\section*{Question}

I use a linear vibronic coupling model for the C$_2$H radical, with one $\Sigma$ and one $\Pi$ electronic state, two stretches and a degenerate bend. I want to judge from the level spacings above the $A\,{}^2\Pi$ origin whether the levels repel each other. My sorted list mixes vibronic levels of $\Sigma^+$, $\Pi$ and $\Delta$ symmetry.

Where do the spacing laws $e^{-s}$ and $(\pi s/2)e^{-\pi s^2/4}$ come from, and what should I expect at zero spacing when the symmetry blocks are merged? Does a nonzero value there mean that the levels are uncorrelated?

\section*{Answer}

No. If independent blocks contribute fractions $f_i$ of the levels, and levels repel within each block, the merged list has
\begin{equation}
P(0)=1-\sum_i f_i^2 .
\end{equation}
This is nonzero as soon as two blocks contribute. The derivation has five steps: find the blocks, obtain the two spacing laws, relate spacings to empty intervals, and merge the blocks.

\subsection*{1. The model and its symmetry blocks}

Let $|0\rangle$ be the $\Sigma^+$ electronic state and $|x\rangle,|y\rangle$ the two real components of the $\Pi$ state. The stretches have dimensionless coordinates $Q_1,Q_3$, the bend has $Q_x,Q_y$, and $P_a=-i\,\partial/\partial Q_a$. Spin and overall rotation are left out. With $A_a=|0\rangle\langle a|+|a\rangle\langle 0|$ for $a=x,y$, the model Hamiltonian is
\begin{align}
H={}&\sum_{j=1,3}\frac{\hbar\omega_j}{2}(P_j^2+Q_j^2)
+\frac{\hbar\omega_2}{2}\sum_{a=x,y}(P_a^2+Q_a^2)\nonumber\\
&+(\varepsilon+\kappa_1Q_1+\kappa_3Q_3)\bigl(|x\rangle\langle x|+|y\rangle\langle y|\bigr)
+\lambda(Q_xA_x+Q_yA_y).
\end{align}
The $A$ origin is the lowest level of the $\Pi$ state at $\lambda=0$.

Define the angular momentum about the molecular axis, in units of $\hbar$, by
\begin{equation}
J=l+\Lambda,\qquad l=Q_xP_y-Q_yP_x,\qquad
\Lambda=i|y\rangle\langle x|-i|x\rangle\langle y| .
\end{equation}
The canonical commutators and the definition of $\Lambda$ give
\begin{align}
[l,Q_x]&=iQ_y, & [l,Q_y]&=-iQ_x,\\
[\Lambda,A_x]&=iA_y, & [\Lambda,A_y]&=-iA_x .
\end{align}
Therefore
\begin{equation}
[J,Q_xA_x+Q_yA_y]
=iQ_yA_x+iQ_xA_y-iQ_xA_y-iQ_yA_x=0 .
\end{equation}
The other terms of $H$ are isotropic in the bend plane and in the electronic pair, so they commute with $J$ as well. Hence $[J,H]=0$.

The reflection $\sigma$ changes the signs of $Q_y$, $P_y$ and $|y\rangle$. It commutes with $H$ and reverses $J$. If $\psi$ has $J=K\neq0$, then $\sigma\psi$ has $J=-K$ and the same energy. I therefore use $J^2=K^2$ and $\sigma=\pm1$ as labels. For $K>0$ the two reflection parities have identical spectra, and I keep the even one. Keeping both would add a zero spacing for every pair.

Matrix elements between different blocks vanish. If a Hermitian operator $G$ commutes with $H$, and $G\phi=g\phi$, $G\chi=g'\chi$, then
\begin{equation}
0=\langle\chi|[G,H]|\phi\rangle=(g'-g)\langle\chi|H|\phi\rangle .
\end{equation}
For $g\ne g'$ the matrix element is zero. Apply this with $G=J^2$ and with $G=\sigma$.

Each block also has a real symmetric matrix. In the coordinate representation with the real electronic basis, complex conjugation commutes with $H$, $J^2$ and $\sigma$. Each block is therefore mapped onto itself by conjugation. The real and imaginary parts of its vectors span it, so it has a real orthonormal basis, in which the matrix elements of $H$ are real.

One block needs separate treatment: $K=0$ with $\sigma=-1$, which has $\Sigma^-$ symmetry. A component on $|0\rangle$ with $K=0$ needs $l=0$, so it does not depend on the bend azimuth and is even under $\sigma$. The odd block thus has no component on $|0\rangle$. The $\lambda$ term connects $|0\rangle$ with the $\Pi$ pair, so it vanishes in this block. What remains is a set of harmonic oscillators with displaced stretches. I make no repulsion premise for that block and leave it out, which matches your list: $\Sigma^+$ ($K=0$, even), $\Pi$ ($K=1$) and $\Delta$ ($K=2$).

\subsection*{2. Statistical premises and uncorrelated levels}

Symmetry supplies the blocks, but it does not supply their statistics. The following premises do that:
\begin{itemize}
\item In the chosen energy window every block has a constant mean level density. Energies are divided by the mean spacing, so $s$ is dimensionless and has mean 1.
\item For the repelling case, the spacings in a block follow the law of a real symmetric $2\times2$ Gaussian ensemble.
\item Different blocks are statistically independent.
\end{itemize}

First take uncorrelated levels. Place $N$ levels independently and uniformly on a ring of circumference $N$, so that the mean spacing is 1. Start at one level and go round in a fixed direction. The next level is farther away than $s$ exactly when the other $N-1$ levels all miss an arc of length $s$. The probability of this is
\begin{equation}
\left(1-\frac{s}{N}\right)^{N-1}\longrightarrow e^{-s}
\qquad(N\to\infty).
\end{equation}
The spacing density is minus the derivative of this survival probability:
\begin{equation}
P_{\rm unc}(s)=e^{-s},\qquad P_{\rm unc}(0)=1 .
\end{equation}

\subsection*{3. Repulsion in a real symmetric block}

Now consider two levels described by
\begin{equation}
h=\begin{pmatrix}a&b\\ b&d\end{pmatrix},\qquad
p(a,b,d)\propto
\exp\left[-\frac{a^2+d^2+2b^2}{4v^2}\right].
\end{equation}
The exponent is $-{\rm tr}(h^2)/(4v^2)$, so the ensemble does not depend on the choice of real orthonormal basis. The variances are $2v^2$ for $a$ and $d$, and $v^2$ for $b$.

The eigenvalues are the roots of $E^2-(a+d)E+ad-b^2=0$. Their separation is
\begin{equation}
S=\sqrt{(a-d)^2+4b^2}=2\sqrt{u^2+b^2},\qquad u=\frac{a-d}{2}.
\end{equation}
The variance of $u$ is $(2v^2+2v^2)/4=v^2$. So $u$ and $b$ are independent Gaussian variables of equal variance. In polar coordinates, with $r=\sqrt{u^2+b^2}$, the area element contributes $2\pi r\,dr$, and
\begin{equation}
p(r)=\frac{r}{v^2}e^{-r^2/(2v^2)},\qquad
p(S)=\frac{S}{4v^2}e^{-S^2/(8v^2)} .
\end{equation}
The second form follows from $S=2r$. The factor $S$ is the repulsion: a degeneracy requires both $u=0$ and $b=0$, which is a point in a plane.

The mean separation is the integral of the survival probability,
\begin{equation}
D=\int_0^\infty e^{-S^2/(8v^2)}\,dS=v\sqrt{2\pi}.
\end{equation}
Setting $S=Ds$ and multiplying the density by $D$ gives
\begin{equation}
W(s)=\frac{D^2s}{4v^2}e^{-D^2s^2/(8v^2)}
=\frac{\pi s}{2}e^{-\pi s^2/4}.
\end{equation}

\subsection*{4. From spacings to empty intervals}

Spacing densities of merged lists cannot simply be added, because a level of one block can fall into a gap of another. The probability of an empty interval is easier to combine.

Take a long sequence of $M$ gaps with mean 1 and spacing density $P$. Its length is $M$. Drop an interval of length $x$ at a random position. It is empty if its left end lies in a gap of length $s>x$, within the first $s-x$ of that gap. Summing these allowed lengths and dividing by $M$ gives
\begin{equation}
E(x)=\int_x^\infty (s-x)P(s)\,ds .
\end{equation}
Differentiating twice,
\begin{equation}
E'(x)=-\int_x^\infty P(s)\,ds,\qquad E''(x)=P(x).
\end{equation}
Normalisation and unit mean spacing also give $E(0)=1$ and $E'(0)=-1$.

For the repelling law, define the survival probability $F(x)=-E'(x)$. Then
\begin{equation}
F(x)=e^{-\pi x^2/4},\qquad
E(x)=1-\int_0^xe^{-\pi t^2/4}\,dt
={\rm erfc}\left(\frac{\sqrt\pi\,x}{2}\right).
\end{equation}

\subsection*{5. Merging the blocks}

Let block $i$ contribute the fraction $f_i$ of all levels, with $\sum_i f_i=1$. Measure $s$ in mean spacings of the merged list. The mean spacing within block $i$ is longer by the factor $1/f_i$, so an interval $s$ of the merged list has length $f_is$ in that block's own unit.

The merged interval is empty exactly when every block is absent from it. Independence turns this into a product:
\begin{equation}
E_{\rm mix}(s)=\prod_i E_i(f_is).
\end{equation}
The relation $P=E''$ holds for the merged sequence too. The product rule gives
\begin{align}
P_{\rm mix}(s)={}&
\sum_i f_i^2P_i(f_is)\prod_{j\ne i}E_j(f_js)\nonumber\\
&+\sum_{i\ne j}f_if_jF_i(f_is)F_j(f_js)
\prod_{k\ne i,j}E_k(f_ks).
\end{align}
The second sum runs over ordered pairs. The first sum describes neighbours from the same block, the second neighbours from different blocks.

At $s=0$ all $E_i$ and $F_i$ equal 1, hence
\begin{equation}
P_{\rm mix}(0)=\sum_i f_i^2P_i(0)+\sum_{i\ne j}f_if_j .
\end{equation}
Since $(\sum_i f_i)^2=1$, the last sum equals $1-\sum_i f_i^2$. Repulsion means $P_i(0)=0$, and so
\begin{equation}
\boxed{P_{\rm mix}(0)=1-\sum_i f_i^2 .}
\end{equation}
This step uses the vanishing of each $P_i$ at zero, but not the rest of its shape.

Three checks follow from the same formulas.
\begin{itemize}
\item One block has $f_1=1$ and gives $P_{\rm mix}(0)=0$.
\item Uncorrelated blocks have $E_i(x)=e^{-x}$. Their product is $e^{-s}$, so merging them leaves the law unchanged.
\item For $n$ blocks the Cauchy--Schwarz inequality gives $\sum_i f_i^2\geq1/n$, and therefore $P_{\rm mix}(0)\leq1-1/n$ for repelling blocks. Equal weights reach this bound.
\end{itemize}

The case of many equal repelling blocks shows how merging hides repulsion. With $f_i=1/n$,
\begin{equation}
P_{\rm mix}(s)=\frac1n W\left(\frac sn\right)E\left(\frac sn\right)^{n-1}
+\left(1-\frac1n\right)F\left(\frac sn\right)^2
E\left(\frac sn\right)^{n-2}.
\end{equation}
As $n\to\infty$ at fixed $s$, the first term vanishes. In the second, $F(s/n)\to1$, and $E(s/n)=1-s/n+\ldots$ makes the power tend to $e^{-s}$. The merged list then has the spacing law of uncorrelated levels, although every block repels.

\subsection*{6. Numbers for a C$_2$H-type model}

Take a window above the $A\,{}^2\Pi$ origin with an assumed width of 3000 cm$^{-1}$. Let it hold an assumed 30 levels of $\Sigma^+$, 45 of $\Pi$ and 45 of $\Delta$ symmetry, with each degenerate pair counted once. These inputs define a model, and the results below belong to that model.

The merged list has 120 levels and a mean spacing of 25 cm$^{-1}$. The weights are 0.250, 0.375 and 0.375, so
\begin{equation}
P_{\rm mix}(0)=1-\sum_i f_i^2=\text{0.656} .
\end{equation}

The plot below shows the full density $P_{\rm mix}(s)$ for these three weights, together with the laws for one repelling block and for uncorrelated levels, each in units of its own mean spacing. The merged curve starts at 0.656, between the other two, and does not drop towards zero at small $s$, although every block repels.

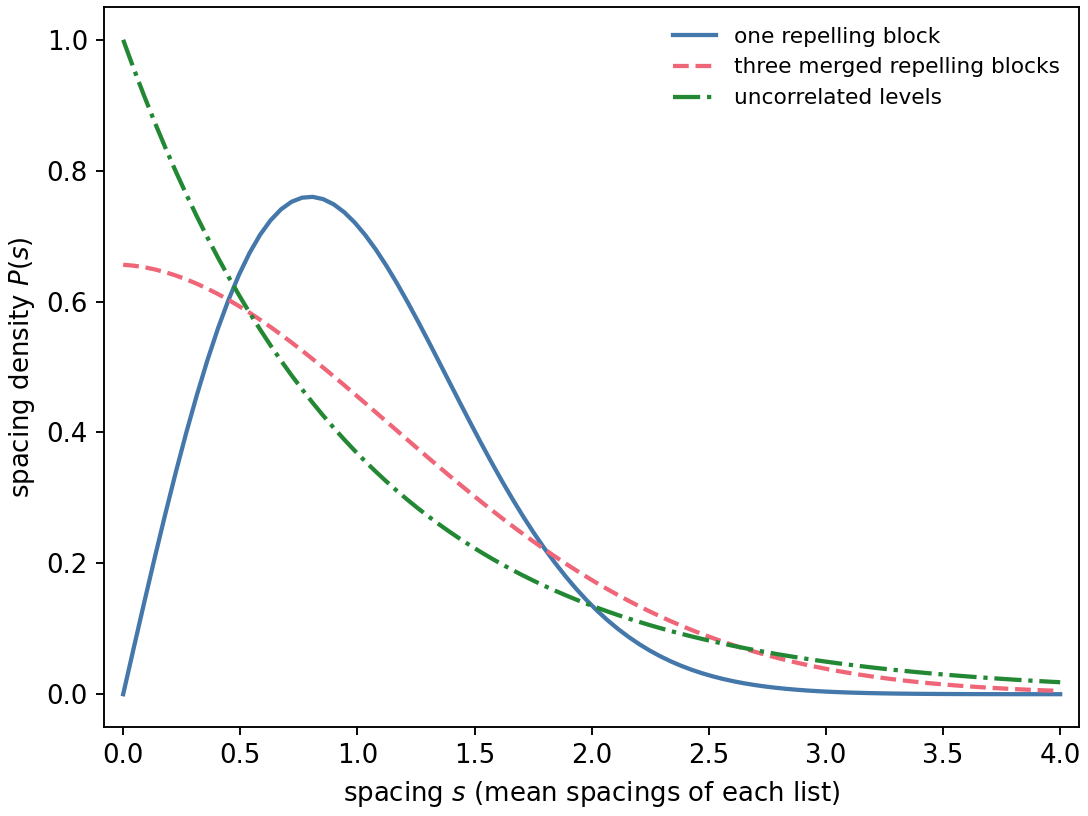

To turn this into a count, ask how many gaps are smaller than an assumed threshold of 5 cm$^{-1}$, which is $s_0=$ 0.200 in merged units. Integrating $P_{\rm mix}=E_{\rm mix}''$ from 0 to $s_0$ gives the fraction
\begin{equation}
I_{\rm mix}(s_0)=1+E_{\rm mix}'(s_0)
=1-\sum_i f_iF(f_is_0)\prod_{j\ne i}E(f_js_0).
\end{equation}
For a single repelling sequence the fraction is $1-e^{-\pi s_0^2/4}$, and for uncorrelated levels it is $1-e^{-s_0}$. The last column gives the expected number of such gaps among 120 gaps.

\begin{center}
\begin{tabular}{lccc}
Sequence & $P(0)$ & Fraction below $s_0$ & Expected number\\
\hline
One repelling block & 0 & 0.0309 & 3.71\\
Three merged repelling blocks & 0.656 & 0.130 & 15.6\\
Uncorrelated levels & 1 & 0.181 & 21.8
\end{tabular}
\end{center}

Now sort the same model levels by symmetry before taking differences. In block $i$, with $n_i$ levels, the threshold is $f_is_0$ in the block's own unit. Taking $n_i$ gaps per block, the expected number below the threshold is
\begin{equation}
\sum_i n_i\left(1-e^{-\pi f_i^2s_0^2/4}\right)=\text{0.456} .
\end{equation}
That is less than one small gap in all three blocks together, against 15.6 in the merged list. In this model the small gaps of the merged list therefore come mostly from neighbours of different symmetry, and the repulsion shows once the blocks are separated.